Pressure order and apparent barrier of two-ligand chelation: hexafluoroacetylacetone on NiO

Problem

I consider a flat NiO(001) face held at high temperature in a steady vapour of hexafluoroacetylacetone, C₅H₂F₆O₂. I write the molecule as HL, where L is the ligand and H the hydrogen that it gives up. I take the net etch reaction to be

NiO(s) + 2 HL(g) → NiL₂(g) + H₂O(g).

My model of the surface rests on five premises.

1. The surface carries one set of equivalent sites, one per surface NiO unit. A site is vacant or holds one L or one H. The occupants are distributed at random and do not interact, and etching leaves the number of sites unchanged.

2. HL adsorbs dissociatively on two vacant sites, as L and H, and desorbs when an L and an H recombine. The gas is ideal and has the temperature T of the surface. The surface starts clean.

3. The slow step joins two adsorbed L and a lattice Ni into NiL₂, which leaves at once. The O left behind then leaves at once with two adsorbed H as water, and water forms in no other way. Neither product returns.

4. Adsorption and desorption are so fast compared with the slow step that they stay in equilibrium, with an equilibrium constant K.

5. The slow step has the rate constant k = ν exp(−E/k_BT), with k_B the Boltzmann constant. The prefactor ν, the barrier E and the adsorption enthalpy ΔH do not depend on temperature or coverage.

Energies are per molecule or per event. ΔH is the enthalpy of the adsorbed pair L and H minus that of the gas molecule, so it is negative for exothermic adsorption.

Data. From the compiled values I take the rock-salt structure of NiO and its cubic lattice constant a = 4.171 Å (listed by Liu 2019, temperature not stated), and I use this a at every temperature. The given working point is T₀ = 600 K at an HL pressure P₀ = 100 Pa. The given mass of HL is m = 208 amu. The kinetic parameters are assumed round values, so every rate, order and barrier below belongs to the model:

prefactor of the slow step, ν = 10¹¹ s⁻¹
barrier of the slow step, E = 1.2 eV
adsorption enthalpy, ΔH = −1.6 eV
equilibrium constant at T₀, K₀ = 0.02 Pa⁻¹
sticking probability on the clean surface, σ = 0.1, independent of T

I set myself six tasks.

(a) Derive the rate law and find the coverages and the etch rate at the working point.

(b) Derive the order in pressure. Find how far the pressure may fall below P₀ before the rate drops to the fraction f = 0.9 of its value there.

(c) Derive the apparent barrier at fixed pressure. Evaluate it at T₀ for P₀ and for 1, 10 and 1000 Pa.

(d) At P₀, find the temperature of fastest etching, and compare with the rates at 550, 650 and 750 K.

(e) Drop premise 4 and find the error that it causes.

(f) Keep premise 4, but let water form in a step of its own, with the same prefactor ν and an assumed barrier E_w = 1.0 eV. Find which results survive.

Solution

(a) Rate law and etch rate

Let θ_L, θ_H and θ_v be the fractions of sites that hold L, hold H and are vacant, so that θ_L + θ_H + θ_v = 1. Let r and w be the numbers of NiL₂ and H₂O molecules formed per site per second. With random occupancy, the probability of finding a given pair of occupants on neighbouring sites is proportional to the product of their fractions. I absorb the number of neighbours into the rate constants. The slow step needs two L, so

r = k θ_L².   (1)

Each adsorption event supplies one L and one H, and each desorption event removes one of each. A complex takes two L, and a water molecule takes two H. With an adsorption constant k_a in Pa⁻¹ s⁻¹ and a desorption constant k_d in s⁻¹, the balances are

dθ_L/dt = k_a P θ_v² − k_d θ_L θ_H − 2r,   (2)

dθ_H/dt = k_a P θ_v² − k_d θ_L θ_H − 2w.   (3)

Premise 3 makes w = r. Subtracting (3) from (2) then shows that θ_L − θ_H is constant in time. It is zero on the clean surface, so I can put θ_L = θ_H = θ.

By premise 4 the first two terms on the right of (2) balance each other. With K = k_a/k_d this gives

θ_L θ_H = K P θ_v².   (4)

I define s = √(KP), a pure number because K is in Pa⁻¹. Equation (4) becomes θ = s θ_v, and the site count becomes θ_v(1 + 2s) = 1. Hence

θ_v = 1/(1 + 2s),   θ = s/(1 + 2s).   (5)

The 2 in the denominator counts the two species that compete for the sites. Putting (5) into (1), I obtain the rate law

r = k s²/(1 + 2s)².   (6)

To turn r into a speed I need the geometry. The cubic rock-salt cell holds four NiO units, so their number density is N_v = 4/a³ = 5.51 × 10²² cm⁻³. A (001) plane holds two units per area a², so the site density is N_s = 2/a² = 1.15 × 10¹⁵ cm⁻². Each complex removes one unit, and the surface recedes at

v = r N_s/N_v = r a/2,   (7)

where a/2 = 0.2086 nm is the thickness of one layer.

At the working point k_BT₀ = 0.05170 eV and E/k_BT₀ = 23.21. Then

k = 10¹¹ s⁻¹ × exp(−23.21) = 8.33 s⁻¹,

s = √(0.02 Pa⁻¹ × 100 Pa) = 1.41,

θ_v = 0.261,   θ_L = θ_H = 0.369,

r = 8.33 s⁻¹ × (0.369)² = 1.14 s⁻¹,

v = 1.14 s⁻¹ × 0.2086 nm = 0.237 nm/s.

The surface gives off rN_s = 1.31 × 10¹⁵ complexes per cm² per second and consumes twice that number of HL molecules.

(b) Order in pressure

I define the order as the local logarithmic slope n = ∂ ln r/∂ ln P at fixed T. From (6),

ln r = ln k + 2 ln s − 2 ln(1 + 2s),

so that at fixed k

∂ ln r/∂ ln s = 2 − 4s/(1 + 2s) = 2/(1 + 2s).   (8)

Since s is proportional to √P, I have ∂ ln s/∂ ln P = 1/2, and

n = 1/(1 + 2s) = θ_v.   (9)

The order equals the fraction of vacant sites. At the working point n = 0.261.

For s ≪ 1, equation (6) tends to r = kKP. The reaction is then of first order although it consumes two molecules of HL: the coverage of L grows as √P, and the slow step squares it. For s ≫ 1, L and H each fill half of the sites, the order tends to zero and the rate tends to k/4. At T₀ this ceiling corresponds to v = ka/8 = 0.434 nm/s.

Because θ = (1 − θ_v)/2, I can also write the rate through the order:

r = (k/4)(1 − n)².   (10)

The order thus tells me what fraction of the ceiling has been reached. At the working point that fraction is (1 − n)² = 0.546.

For the permitted pressure drop I use the full rate law, because n changes along the way. Let s_f belong to the pressure P_f at which the rate is f times its value at P₀. By (1) the coverage must fall by the factor √f, so

s_f/(1 + 2s_f) = √f s/(1 + 2s).

Solving gives s_f = √f s/[1 + 2s(1 − √f)], and squaring the ratio s_f/s gives

P_f/P₀ = f/[1 + 2s(1 − √f)]².   (11)

With f = 0.9 the ratio is 0.686, so P_f = 68.6 Pa. If the floor of a trench obeys the same rate law at the same temperature as the top, it can lose 31.4 % of the HL pressure at a cost of 10 % of the etch rate.

(c) Apparent barrier

I abbreviate the operation k_BT² ∂/∂T at fixed P as D. It is the same as −∂/∂(1/k_BT), so the apparent barrier

E_app = D ln r

is minus the local slope of ln r against 1/k_BT. By (7), with a held constant, v has the same apparent barrier as r.

Premise 5 gives D ln k = E. The van 't Hoff equation for an equilibrium constant written in terms of pressure gives D ln K = ΔH. For constant ΔH it integrates to

K(T) = K₀ exp[−(ΔH/k_B)(1/T − 1/T₀)].   (12)

At fixed pressure, therefore, D ln s = ΔH/2. The rate depends on temperature through k and through s, and the chain rule with (8) gives

E_app = E + [2/(1 + 2s)] × ΔH/2,

that is,

E_app = E + ΔH/(1 + 2s) = E + nΔH.   (13)

The first term is the rise of the rate constant on heating. The second is D ln θ_L², the change in the number of ligand pairs, and it is negative for exothermic adsorption. Its weight is the order n because K and P enter (6) through their product.

At the working point

E_app = 1.2 eV + 0.261 × (−1.6 eV) = 0.782 eV.

Repeating the evaluation of (6), (7), (9) and (13) at T₀ for the other pressures, I get:

P = 1 Pa:  s = 0.141,  n = 0.780,  v = 0.0211 nm/s,  E_app = −0.0472 eV
P = 10 Pa:  s = 0.447,  n = 0.528,  v = 0.0968 nm/s,  E_app = 0.355 eV
P = 100 Pa:  s = 1.41,  n = 0.261,  v = 0.237 nm/s,  E_app = 0.782 eV
P = 1000 Pa:  s = 4.47,  n = 0.101,  v = 0.351 nm/s,  E_app = 1.04 eV

The apparent barrier runs from E + ΔH = −0.400 eV in the limit of an empty surface to E = 1.2 eV in the limit of a full one. It is negative in the first row, although the barrier of the slow step is the same positive E in every row. By (13) the pairs (n, E_app) lie on a straight line with intercept E and slope ΔH, so the order and the apparent barrier at two pressures suffice to separate the two energies.

(d) Temperature of fastest etching

Differentiating (9), with Ds = sΔH/2 and 2sn = 1 − n, I find Dn = −n(1 − n)ΔH/2. Then (13) gives

D E_app = −n(1 − n)ΔH²/2.   (14)

This is negative for 0 < n < 1, so the apparent barrier falls steadily on heating at fixed pressure. It can pass through zero at most once, and such a zero is a maximum of the rate. Setting (13) to zero gives the order and the value of s at the maximum:

n_m = −E/ΔH,   s_m = (−ΔH/E − 1)/2.   (15)

A positive s_m requires 0 < E < −ΔH, which the assumed parameters satisfy. They give n_m = 0.750 and s_m = 0.167. The temperature T_m follows from K(T_m)P₀ = s_m² and (12):

1/T_m = 1/T₀ − (k_B/ΔH) ln[s_m²/(K₀P₀)],   (16)

provided that the right side is positive. Here the logarithm is −4.28 and k_B/ΔH = −5.39 × 10⁻⁵ K⁻¹, so 1/T_m = 0.001436 K⁻¹ and T_m = 696 K. At that temperature k = 206 s⁻¹, and (10) with (7) gives v = 0.671 nm/s.

At P₀ the five temperatures compare as follows:

T = 550 K:  k = 1.01 s⁻¹,  n = 0.0797,  v = 0.0446 nm/s,  E_app = 1.07 eV
T = 600 K:  k = 8.33 s⁻¹,  n = 0.261,  v = 0.237 nm/s,  E_app = 0.782 eV
T = 650 K:  k = 49.6 s⁻¹,  n = 0.538,  v = 0.553 nm/s,  E_app = 0.340 eV
T = 696 K:  k = 206 s⁻¹,  n = 0.750,  v = 0.671 nm/s,  E_app = 0
T = 750 K:  k = 864 s⁻¹,  n = 0.886,  v = 0.581 nm/s,  E_app = −0.218 eV

Above T_m the loss of ligand pairs outweighs the growth of k, and the etch slows on heating.

A straight Arrhenius line through the rates v₁ and v₂ at T₁ = 550 K and T₂ = 650 K has the barrier

E₁₂ = k_B ln(v₂/v₁)/(1/T₁ − 1/T₂) = 0.776 eV.

Since E_app is a derivative with respect to 1/k_BT, E₁₂ is the mean of E_app over that interval of 1/T. By (14) the true curve bends below the line outside the interval. Extended to 750 K, the line overestimates the model's rate by a factor of 6.0.

I compare the etch rate from (6) and (7) with this Arrhenius line and with the limits of a full and an empty surface, all plotted against 1/T at P₀ = 100 Pa. The curve approaches the full-surface limit, with barrier E, on the cold side and the empty-surface limit, with barrier E + ΔH = −0.400 eV, on the hot side. The line stays close to the curve between T₁ and T₂ but misses the maximum at T_m = 696 K.

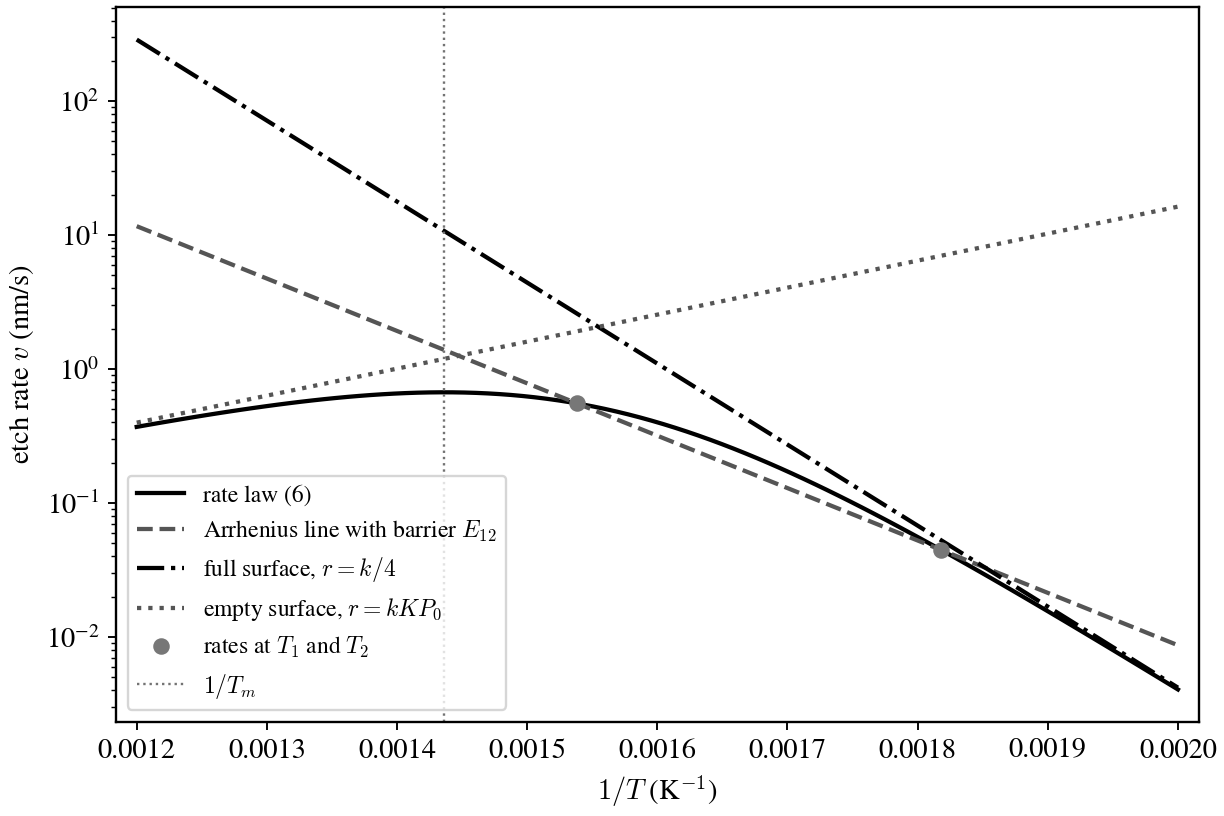

(e) Error of the equilibrium premise

I now keep the term 2r in (2) and ask for a steady state. The equality θ_L = θ_H came from premise 3 and the clean start, so it still holds, and

k_a P θ_v² = (k_d + 2k) θ².

This has the form of (4) with K replaced by K/(1 + ε), where

ε = 2k/k_d = 2kK/k_a.

The steady-state rate is therefore

r_ss = k s²/[√(1 + ε) + 2s]².   (17)

Its ratio to (6) is (1 + 2s)²/[√(1 + ε) + 2s]², which lies between 1/(1 + ε) and 1 for every s. Premise 4 thus amounts to ε ≪ 1, a condition that does not contain the pressure.

Kinetic theory gives the flux of molecules onto the surface as P/√(2πmk_BT). Multiplying by σ and dividing by the site density gives the adsorption rate per site on the clean surface, which is k_aP. Hence

k_a = σ/[N_s √(2πmk_BT)].

At T₀ I get k_a = 64.9 Pa⁻¹ s⁻¹, k_d = k_a/K₀ = 3240 s⁻¹ and ε = 0.00513. The steady-state rate is lower than (6) by 0.13 %.

Since k_a is proportional to 1/√T, I have D ln ε = E + ΔH + k_BT/2. This is negative from 550 to 750 K, so ε is largest at the cold end, where it is 0.00993. The relative error of every tabulated rate is smaller than that number.

The steps that led to (9) and (13) apply to K/(1 + ε) in place of K. They give the order n_ss = 1/[1 + 2s/√(1 + ε)] and the barrier

E_app,ss = E + n_ss [ΔH − (E + ΔH + k_BT/2) ε/(1 + ε)].

At the working point n_ss = 0.2617 against n = 0.2612, and the apparent barrier shifts by −0.29 meV.

(f) Water formed in a step of its own

I replace the fast water step of premise 3 by w = k_w θ_H², with k_w = ν exp(−E_w/k_BT), and keep (1) and (4). Now θ_L − θ_H need not be conserved. In a steady state, the difference of (2) and (3) still demands w = r, so

k θ_L² = k_w θ_H².

I define ρ = (k_w/k)^(1/4), so that θ_L/θ_H = ρ². Together with (4) this gives θ_L = ρsθ_v and θ_H = sθ_v/ρ. With g = ρ + 1/ρ, the site count and (1) yield

θ_v = 1/(1 + gs),   r = √(k k_w) s²/(1 + gs)².   (18)

For k_w = k, I have ρ = 1 and g = 2, and (6) returns. The differentiation of part (b), with g in place of 2, gives n = 1/(1 + gs) = θ_v. The order still equals the vacant fraction. Moreover, (18) becomes (6) if I substitute K′ = g²K/4 for K and k′ = 4√(k k_w)/g² for k in (6). The pressure dependence at one temperature therefore cannot distinguish the two mechanisms.

For the barrier I need D ln ρ = (E_w − E)/4, from which

D(gs) = gsΔH/2 + s(ρ − 1/ρ)(E_w − E)/4.

I insert this into D ln r = (E + E_w)/2 + ΔH − 2θ_v D(gs) and use gsθ_v = 1 − n and s(ρ − 1/ρ)θ_v = θ_L − θ_H. The result is

E_app = (E + E_w)/2 + nΔH + (θ_L − θ_H)(E − E_w)/2.   (19)

At the working point k_w = 398 s⁻¹, ρ = 2.63 and g = 3.01. The coverages are θ_L = 0.708 and θ_H = 0.102, and the order is n = θ_v = 0.190. The etch rate is v = 0.869 nm/s and the apparent barrier is 0.856 eV. The ligand, whose removal has the smaller rate constant, holds the larger share of the sites. Because r = √(k k_w) θ_L θ_H, the parameter ε of part (e) becomes 2√(k k_w)/k_d = 0.0355, and it bounds the relative error of this rate in the same way.

At fixed temperature θ_L − θ_H = (1 − n)δ, with δ = (ρ² − 1)/(ρ² + 1) independent of pressure. So (19) is still a straight line in n. Its intercept at n = 0 is the weighted mean (ρ²E + E_w)/(ρ² + 1) = 1.17 eV, and its slope is ΔH − δ(E − E_w)/2 = −1.67 eV.

The equality of order and vacant fraction and, at fixed temperature, the linear relation between apparent barrier and order thus hold for both mechanisms. Under premises 1 to 5 the intercept and slope of that line are E and ΔH themselves, and the answer at the working point is v = 0.237 nm/s, n = 0.261 and E_app = 0.782 eV.